## Photoelectron noise of narrow-band thermal light

A silicon pixel that counts photoelectrons during an exposure $T$ shows two sources of fluctuation under thermal light: the random timing of the photoelectrons at a given optical power, and the fluctuation of the power itself. This section derives the variance of the count from the statistics of the field.

### Premises and conventions

1. **One polarised spatial mode.** The light on the pixel has a fixed polarisation and a fixed transverse profile. A single complex envelope $E(t)$, taken relative to the carrier frequency $\nu_0$, describes it. It is scaled so that $|E(t)|^2$ is the instantaneous optical power averaged over the carrier period.

2. **Thermal statistics.** $E(t)$ is a stationary, circular complex Gaussian process with zero mean. Circularity means $\langle E(t_1)E(t_2)\rangle=0$ for all pairs of times. The mean power is $P=\langle|E(t)|^2\rangle$.

3. **Exponential coherence.** The normalised field correlation is
$$g(t_1-t_2)=\frac{\langle E^*(t_1)E(t_2)\rangle}{P}=e^{-|t_1-t_2|/t_c}.$$
The coherence time $t_c$ is thus the time in which the *field* correlation falls to $1/e$.

4. **Narrow band.** The photon energy $h\nu_0$ and the quantum efficiency $\eta$ are taken as constant over the spectrum of the light.

5. **Photodetection.** For a given course of $E(t)$, the photoelectrons form a Poisson process with the rate
$$r(t)=\frac{\eta}{h\nu_0}|E(t)|^2 .$$
Each detected photon gives one photoelectron. The exposure is a rectangular window from $0$ to $T$, and every photoelectron generated in it is counted. Dark counts, readout noise and dead time are set to zero.

The angle brackets denote the average over the field. An overbar denotes the average over the Poisson process at a fixed field.

### Step 1: separate the two sources of fluctuation

For a fixed field, the count $n$ has a Poisson distribution whose mean is the integrated rate
$$W=\int_0^T r(t)\,dt .$$
Its first two factorial moments are
$$\overline{n}=\sum_{n=0}^{\infty}n\,\frac{W^n e^{-W}}{n!}=W,$$
$$\overline{n(n-1)}=W^2e^{-W}\sum_{n=2}^{\infty}\frac{W^{n-2}}{(n-2)!}=W^2 .$$
Adding them gives $\overline{n^2}=W^2+W$. The average over the field then yields the mean count $m=\langle W\rangle$ and the variance
$$\sigma_n^2=\langle W^2\rangle+\langle W\rangle-\langle W\rangle^2=m+\sigma_W^2,$$
where $\sigma_W^2=\langle W^2\rangle-\langle W\rangle^2$. The first term is the Poisson noise, and the second comes from the fluctuating power.

Stationarity fixes the mean:
$$m=\frac{\eta}{h\nu_0}\int_0^T\langle|E(t)|^2\rangle\,dt=\frac{\eta PT}{h\nu_0}.$$

### Step 2: correlate the power at two times

The second moment of $W$ requires $\langle|E_1|^2|E_2|^2\rangle$, with $E_1=E(t_1)$ and $E_2=E(t_2)$. Write $g=g(t_1-t_2)$, which is real. For $t_1\ne t_2$, define
$$Z=\frac{E_2-gE_1}{\sqrt{1-g^2}} .$$
This variable has zero mean, and its correlation with $E_1$ vanishes:
$$\langle E_1^*Z\rangle=\frac{gP-gP}{\sqrt{1-g^2}}=0 .$$
By circularity, $\langle E_1Z\rangle=0$ as well. Since $E_1$ and $Z$ are jointly Gaussian, these two conditions make them independent. The mean square of $Z$ is
$$\langle|Z|^2\rangle=\frac{P-2g^2P+g^2P}{1-g^2}=P .$$

Now insert $E_2=gE_1+\sqrt{1-g^2}\,Z$ into the power correlation. The cross terms contain a single factor $Z$ or $Z^*$, so independence and the zero mean of $Z$ remove them. What remains is
$$\langle|E_1|^2|E_2|^2\rangle=g^2\langle|E_1|^4\rangle+(1-g^2)P^2 .$$

The real and imaginary parts of $E_1$ are independent Gaussian variables, each with variance $P/2$. The power $x=|E_1|^2$ therefore has the probability density $e^{-x/P}/P$ for $x\ge0$, and
$$\langle|E_1|^4\rangle=\int_0^\infty x^2\,\frac{e^{-x/P}}{P}\,dx=2P^2 .$$
Hence
$$\langle|E_1|^2|E_2|^2\rangle=P^2\left(1+g^2\right).$$
At $t_1=t_2$ one has $g=1$, and the same formula gives the fourth moment $2P^2$ just found. It thus holds for all pairs of times.

The covariance of the power is $P^2g^2=P^2e^{-2|t_1-t_2|/t_c}$. The power correlation decays with the time $t_c/2$, because the field correlation enters squared.

### Step 3: integrate over the exposure

The variance of the integrated rate is the double integral of the covariance of $r(t)$:
$$\sigma_W^2=\left(\frac{\eta P}{h\nu_0}\right)^2\int_0^T\!\!\int_0^T e^{-2|t_1-t_2|/t_c}\,dt_1\,dt_2 .$$
The prefactor equals $(m/T)^2$. This suggests the definition
$$\frac1M=\frac1{T^2}\int_0^T\!\!\int_0^T e^{-2|t_1-t_2|/t_c}\,dt_1\,dt_2,
\qquad \sigma_W^2=\frac{m^2}{M}.$$

The integrand is symmetric in $t_1$ and $t_2$, so the two triangles $t_1>t_2$ and $t_1<t_2$ contribute equally. In the first triangle, set $\tau=t_1-t_2$. At a given $\tau$, the time $t_2$ runs from $0$ to $T-\tau$, an interval of length $T-\tau$. The double integral becomes a single one:
$$\frac1M=\frac2{T^2}\int_0^T(T-\tau)e^{-2\tau/t_c}\,d\tau .$$

Integration by parts gives
$$\int_0^T(T-\tau)e^{-2\tau/t_c}\,d\tau
=\left[-\frac{t_c}{2}(T-\tau)e^{-2\tau/t_c}\right]_0^T-\frac{t_c}{2}\int_0^Te^{-2\tau/t_c}\,d\tau .$$
The bracket equals $t_cT/2$, and the remaining integral equals $(t_c/2)(1-e^{-2T/t_c})$. Therefore
$$\int_0^T(T-\tau)e^{-2\tau/t_c}\,d\tau=\frac{t_cT}{2}-\frac{t_c^2}{4}\left(1-e^{-2T/t_c}\right).$$

Multiplication by $2/T^2$ and insertion into the variance of Step 1 give the result:
$$\boxed{\;\sigma_n^2=m+\frac{m^2}{M},\qquad
\frac1M=\frac{t_c}{T}-\frac{t_c^2}{2T^2}\left(1-e^{-2T/t_c}\right)\;}$$

### Consequences

**Short and long exposures.** With $u=T/t_c$ and $\tau=xT$, the single integral reads
$$\frac1M=2\int_0^1(1-x)e^{-2ux}\,dx .$$
The integrand decreases with $u$ at every $x$ between $0$ and $1$, so $M$ grows with the exposure. For $u\to0$ the integral gives $M\to1$, and the variance tends to $m+m^2$ at fixed $m$. For long exposures, the closed form of $1/M$ gives
$$M-u=\frac{u\left(1-e^{-2u}\right)}{2u-1+e^{-2u}}\;\longrightarrow\;\frac12\qquad(u\to\infty).$$
In this limit, $M$ approaches $T/t_c+1/2$. The number $M$ acts as an effective number of independent power samples within the exposure.

**Signal-to-noise ratio.** Dividing the mean by the standard deviation gives
$$\frac{m}{\sigma_n}=\left(\frac1m+\frac1M\right)^{-1/2}<\sqrt M .$$
At fixed $T$ and $t_c$, a higher power or quantum efficiency raises $m$ but leaves $M$ unchanged. The ratio then rises towards the ceiling $\sqrt M$. The power fluctuation contributes more variance than the Poisson term when $m>M$.

**Spectral width.** The power spectrum is the Fourier transform of the field correlation. At an offset $\nu$ from the carrier it is proportional to
$$2\int_0^\infty e^{-\tau/t_c}\cos(2\pi\nu\tau)\,d\tau=\frac{2t_c}{1+(2\pi\nu t_c)^2}.$$
It falls to half its peak at $\nu=\pm1/(2\pi t_c)$, so its full width at half maximum is $\Delta\nu=1/(\pi t_c)$.

### Numerical illustration: amplified spontaneous emission in a short gate

Consider amplified spontaneous emission at a vacuum wavelength of 850 nm, modelled as thermal light in one polarised spatial mode. Its coherence time is $t_c=$ 5 ps, and the gate of the silicon pixel lasts $T=$ 100 ps. The model pixel has an assumed quantum efficiency of 0.5 and receives an assumed mean power of 0.001 mW during the gate.

The spectral width is $\Delta\nu=$ 63.7 GHz, which is a fraction 1.81 × 10⁻⁴ of the carrier frequency.

With $\nu_0=c/\lambda$, the mean count is
$$m=\frac{\eta PT\lambda}{hc},$$
which gives $m=$ 214 photoelectrons per gate. The gate spans $T/t_c=$ 20 coherence times. The formula for $M$ gives $1/M=$ 0.04875 and $M=$ 20.5.

The two parts of the variance and their sum are:

| Quantity | Value |
|---|---|
| Poisson term $m$ | 214 |
| Power-fluctuation term $m^2/M$ | 2230 |
| Total variance $\sigma_n^2$ | 2450 |
| Standard deviation $\sigma_n$ | 49.5 |
| Standard deviation from the Poisson term alone, $\sqrt m$ | 14.6 |

Here $m>M$, so the power fluctuation supplies the larger part of the variance. The signal-to-noise ratio of one gate is $m/\sigma_n=$ 4.33, below its ceiling $\sqrt M=$ 4.53. For this model pixel, the count in one gate is 214 ± 49.5 photoelectrons, where the second number is one standard deviation.

Step 1 splits the variance into a Poisson term and a power-fluctuation term, and the plot shows both with their sum against the mean count $m$, for a fixed gate $T=$ 100 ps and coherence time $t_c=$ 5 ps. The two terms cross at $m=M=$ 20.5: well below this count the total follows the Poisson term, and well above it the total approaches $m^2/M$. The model pixel, at $m=$ 214, lies on the side where the power fluctuation dominates.

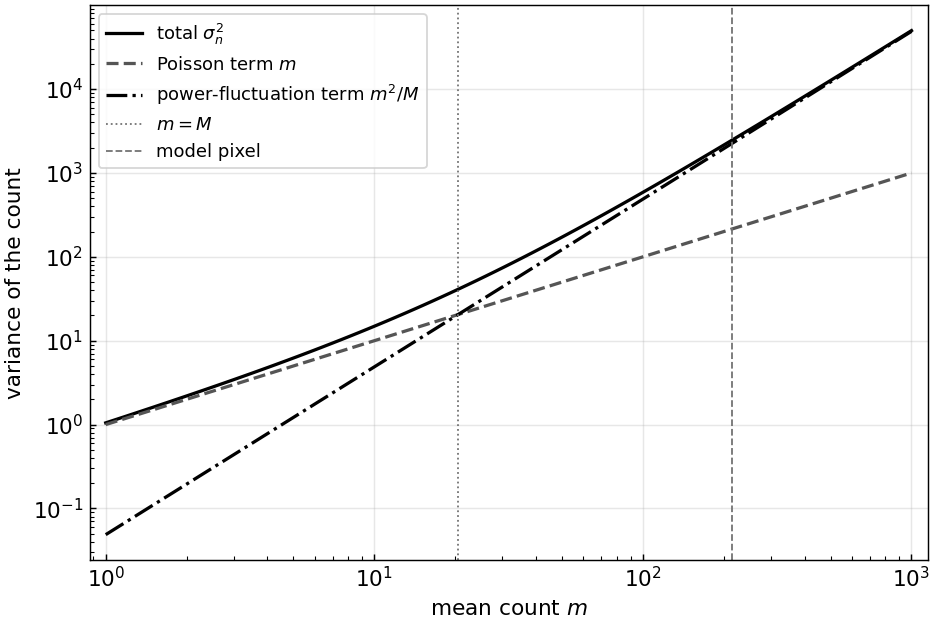

